# Stress-free temperature fields in a growing crystal

## 1. Premises and theorem

**Premises.** Small strains and rotations; linear elasticity with positive-definite elastic energy; no surface load, body force or built-in strain; single-valued smooth displacement in a connected crystal. Tension is positive. The thermal strain is $e\,\delta_{ij}$, with $e=\alpha(T-T_s)$ and a uniform, isotropic, constant $\alpha$.

**Theorem.** The stress vanishes everywhere if and only if $T$ is linear in Cartesian coordinates.

*Stress-free implies linear.*

- With zero stress, the total strain is $\varepsilon_{ij}=e\,\delta_{ij}$.
- Compatibility, $\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=2\partial_x\partial_y\varepsilon_{xy}$, gives $e_{,xx}+e_{,yy}=0$.
- The two cyclic partners give $e_{,yy}+e_{,zz}=0$ and $e_{,zz}+e_{,xx}=0$. Hence all three second derivatives vanish.
- The remaining compatibility conditions give $e_{,xy}=e_{,yz}=e_{,zx}=0$. So $e$, and with it $T$, is linear.

*Linear implies stress-free.* Put $z$ along the gradient, $T=T_s+Gz$, and $g=\alpha G$. Take

$$u_x=gxz,\qquad u_y=gyz,\qquad u_z=\tfrac g2\,(z^2-x^2-y^2).$$

Each normal strain is $gz=e$ and each shear strain is zero. The elastic strain is therefore zero, and so is the stress. Positive-definite energy makes this stress solution unique. The displacement is single-valued in a body with holes too, so simple connectivity is sufficient but not needed here.

**Consequence.** A uniform axial gradient alone causes no thermal stress. It bends a flat cross-section at $z=0$ into a paraboloid of depth $gR^2/2$ at radius $R$, with edge slope of magnitude $gR$.

## 2. Dimensional analysis

Let $E$ be Young's modulus and $\nu$ Poisson's ratio of an isotropic cylinder of radius $R$, with $0<\nu<1/2$. Stress is linear in thermal strain.

- **Gradient alone:** $\sigma=E\alpha GR\,\Phi_0(\nu,\mathbf x/R)$. Dimensions permit this scale; the theorem sets $\Phi_0=0$.
- **Added modulation** of temperature amplitude $A$ and wavenumber $k$: $\sigma=E\alpha A\,\Phi(kR,\nu,\mathbf x/R)$. By superposition, $G$ drops out.
- **Added curvature** $C=\partial_z^2T$: $\sigma=E\alpha CR^2\,\Psi(\nu,\mathbf x/R)$ for a quadratic field of fixed shape.

Stress thus measures departure from linearity, not the gradient.

## 3. Slow departures: quadratic thermal strain

Consider a long cylinder at a station far from its ends. Saint-Venant's principle allows the end tractions to be replaced by their zero resultant. Let

$$e=gz+\tfrac12az^2-\tfrac14hr^2 .$$

Try zero shear stress and

$$\sigma_{rr}=-S_+(R^2-r^2),\quad \sigma_{\theta\theta}=-S_+(R^2-3r^2),\quad \sigma_{zz}=S_-(2R^2-4r^2).$$

These satisfy equilibrium, leave the side free and carry no axial force. Hooke's law gives the strains. Two conditions remain:

- $\varepsilon_{rr}=\partial_r(r\varepsilon_{\theta\theta})$ gives $S_++\nu S_-=Eh/16$.
- Zero shear strain gives $S_-+\nu S_+=E(2a-h)/16$.

Their solution is

$$S_+=\frac{E[(1+\nu)h-2\nu a]}{16(1-\nu^2)},\qquad S_-=\frac{E[2a-(1+\nu)h]}{16(1-\nu^2)} .$$

The linear coefficient $g$ is absent. Both amplitudes vanish only for $a=h=0$, as the theorem requires.

**Axial against radial curvature.** At the side surface,

$$\sigma_{zz}(R)=-\frac{EaR^2}{4(1-\nu^2)}\left(1-\frac h{h_\times}\right),\qquad h_\times=\frac{2a}{1+\nu}.$$

- $|h|\ll |h_\times|$: axial curvature sets the stress; the relative correction is $-h/h_\times$.
- $|h|\gg |h_\times|$: $\sigma_{zz}(R)\to EhR^2/[8(1-\nu)]$; the relative correction is $-h_\times/h$.
- $h=h_\times$: the axial stress vanishes, but $S_+=Ea/[8(1+\nu)]$ remains. Cancelling one component does not make the crystal stress-free.

**Steady conduction.** With constant conductivity, no heat source and transport by pulling dropped, $\nabla^2T=0$. For constant $\alpha$ this forces $h=a=\alpha C$, and

$$\sigma_{zz}(R)=-\frac{E\alpha CR^2}{8(1+\nu)} .$$

## 4. Axial modulation of any wavelength

Prescribe $e=gz+e_1\cos kz$, uniform over each cross-section, with $e_1=\alpha A$. The cylinder is taken as infinite. The term $gz$ adds no stress.

**Laterally clamped part.** The displacement $u_z=\dfrac{1+\nu}{1-\nu}\dfrac{e_1}{k}\sin kz$ gives $\sigma_{zz}=0$ and $\sigma_{rr}=\sigma_{\theta\theta}=-\dfrac{Ee_1}{1-\nu}\cos kz$. The radial traction must be removed.

**Relaxation part.** Let $\rho=kr$, $\kappa=kR$, $\mu=E/[2(1+\nu)]$, and let $I_0,I_1$ be modified Bessel functions. An equilibrium field regular on the axis is

$$2\mu u_r=B\cos kz\,\{[4(1-\nu)-c]I_1(\rho)-\rho I_0(\rho)\},$$

$$2\mu u_z=B\sin kz\,[\rho I_1(\rho)+cI_0(\rho)].$$

Its shear and axial stresses are

$$\sigma_{rz}=kB\sin kz\,\{[c-2(1-\nu)]I_1(\rho)+\rho I_0(\rho)\},$$

$$\sigma_{zz}=kB\cos kz\,[\rho I_1(\rho)+(c+2\nu)I_0(\rho)].$$

Define $q=\kappa I_0(\kappa)/I_1(\kappa)$. Zero shear at $r=R$ gives $c=2(1-\nu)-q$. Cancelling the radial traction gives

$$kB\,\frac{I_1(\kappa)}{\kappa}\,[q^2-\kappa^2-2(1-\nu)]=\frac{Ee_1}{1-\nu}.$$

Substitution into the surface axial stress yields

$$\sigma_{zz}(R)=\frac{E\alpha A}{1-\nu}F(\kappa)\cos kz,\qquad F=\frac{\kappa^2+2q-q^2}{q^2-\kappa^2-2(1-\nu)} .$$

**Limits.** The Bessel recurrences give $\kappa q'=\kappa^2+2q-q^2$. Solving this in powers of $\kappa$, and then of $1/\kappa$:

- Small $\kappa$: $q=2+\kappa^2/4-\kappa^4/96+\dots$, hence
$$F=\frac{\kappa^2}{4(1+\nu)}\left(1-\frac{\kappa^2}{12}+\dots\right).$$
The leading term agrees with Section 3 for $a=-k^2e_1$, $h=0$ at a crest.
- Large $\kappa$: $q=\kappa+1/2+3/(8\kappa)+\dots$, hence
$$F=1+\frac{1-2\nu}{\kappa}+\dots$$
The approach to 1 is from above because $\nu<1/2$.

**Crossover.** Equating the leading terms gives $\kappa_\times=2\sqrt{1+\nu}$, or wavelength $\Lambda_\times=\pi R/\sqrt{1+\nu}$.

The stress factor $F$ rises along the long-wave law at small $\kappa$, bends over around $\kappa_\times=$ 2.21 and levels off near 1. Plotted are the full $F(\kappa)$ and its two leading terms on logarithmic axes, with Poisson's ratio held at $\nu=$ 0.218, the silicon value of Section 6.

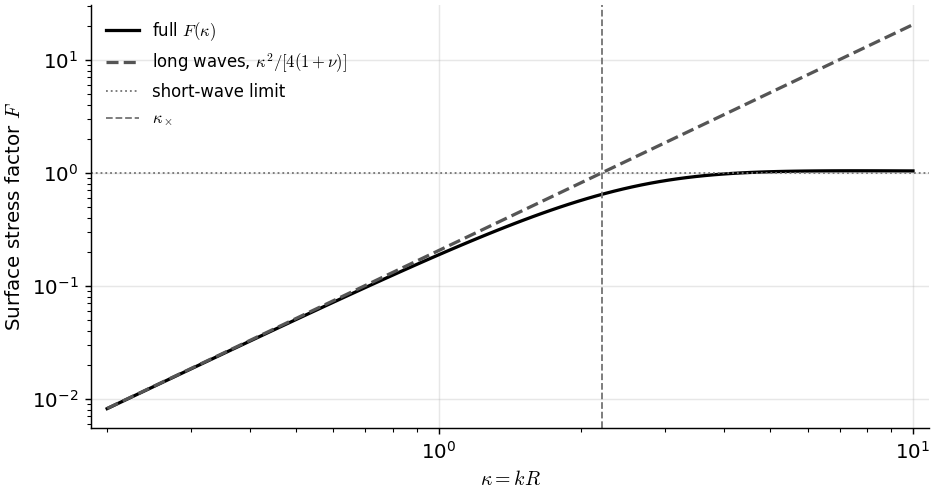

At fixed temperature amplitude, stress grows as $R^2/\Lambda^2$ for long waves and saturates for short ones. At fixed gradient amplitude $\Gamma=kA$, it scales as $\Gamma R^2/\Lambda$ for long waves and as $\Gamma\Lambda$ for short ones.

## 5. The gradient as parameter: expansion that varies

Relax one premise: let $\alpha(T)=\alpha_s+\beta\theta$, with $\theta=T-T_s$ and $\beta>0$. Then $e=\alpha_s\theta+\tfrac12\beta\theta^2$. The compatibility proof now requires $e$, rather than $T$, to be linear.

**Linear temperature.** For $\theta=Gz$, $a=\beta G^2$ and $h=0$, so

$$\sigma_{zz}(R)=-\frac{E\beta G^2R^2}{4(1-\nu^2)} .$$

A uniform gradient is stress-free in the limit $\beta\to0$; at fixed $\beta$ its stress grows as $G^2$.

**Stress-free temperature.** Setting $e=\alpha_sGz$ gives

$$\theta=\frac{\alpha_s}{\beta}\left(\sqrt{1+\frac{2\beta Gz}{\alpha_s}}-1\right)=Gz-\frac{\beta G^2z^2}{2\alpha_s}+\dots$$

on the range where the root is real.

**Competition with thermal curvature.** Take the steady profile $\theta=Gz+(G/L)(z^2/2-r^2/4)$, where $L>0$ is the length over which the gradient varies. Keep terms of $e$ through second order in the coordinates: $a=\alpha_sG/L+\beta G^2$, $h=\alpha_sG/L$. Section 3 gives

$$\sigma_{zz}(R)=-\frac{E\alpha_sGR^2}{8(1+\nu)L}\left(1+\frac G{G_\times}\right),\qquad G_\times=\frac{(1-\nu)\alpha_s}{2\beta L}.$$

- $G\ll G_\times$: stress is linear in $G$, with relative correction $G/G_\times$.
- $G\gg G_\times$: stress is quadratic in $G$, with relative correction $G_\times/G$.
- At fixed $G$, the same crossover lies at $L_\times=(1-\nu)\alpha_s/(2\beta G)$. Longer $L$ leaves the variation of $\alpha$ dominant.

## 6. Numbers for Czochralski silicon

**Inputs.** The axial gradient is 3000 K/m. The crystal radius is an assumed 100 mm and the station temperature an assumed 1500 K.

The compiled elastic constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated). The model holds them constant and replaces the cubic crystal by its isotropic Voigt average:

$$K=\frac{C_{11}+2C_{12}}3,\quad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\quad E=\frac{9K\mu}{3K+\mu},\quad \nu=\frac{3K-2\mu}{6K+2\mu}.$$

This gives $E=$ 166 GPa and $\nu=$ 0.218.

The compiled linear expansion is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). An assumed constant slope $\beta=$ 0.0005 ppm/K² carries it to $\alpha_s=$ 3.20 ppm/K at the station. The stresses below are results of this model.

**Uniform gradient, constant $\alpha=\alpha_s$.**

- Dimensional scale $E\alpha_sGR$: 159 MPa. Actual thermal stress: 0.
- Edge slope magnitude $\alpha_sGR$: 9.61 × 10⁻⁴ rad.
- Paraboloid depth: 48.1 µm.

**Added modulation.** Let the assumed amplitude be $A=$ 2 K. The stress scale $E\alpha_sA/(1-\nu)$ is 1.36 MPa, and the crossover wavelength is 0.285 m. "Slow" and "fast" denote the two-term forms of Section 4; the last column is the surface axial stress at a temperature crest.

| $\Lambda$ (m) | $\kappa$ | $F$ | slow | fast | $\sigma_{zz}(R)$ (MPa) |
|---|---|---|---|---|---|
| 1 | 0.628 | 0.0784 | 0.0784 | – | 0.106 |
| 0.3 | 2.09 | 0.606 | 0.571 | 1.27 | 0.823 |
| 0.03 | 20.9 | 1.02 | – | 1.03 | 1.39 |

**Varying expansion and curved profile.** Use an assumed $L=$ 0.5 m.

| Source | $\sigma_{zz}(R)$ (MPa) |
|---|---|
| linear $T$, varying $\alpha$ | −1.96 |
| steady curved $T$, constant $\alpha$ | −3.27 |
| both, second-order $e$ | −5.23 |

The crossover gradient is 5010 K/m, above the setting's gradient. Thermal curvature therefore contributes the larger part at this $L$. At the given gradient, the variation of $\alpha$ takes over for $L$ above 0.835 m.

To second order, the stress-free temperature lies 7.02 K below the linear profile at one radius from the station. With constant $\alpha$ this offset is zero, and the uniform gradient is again stress-free.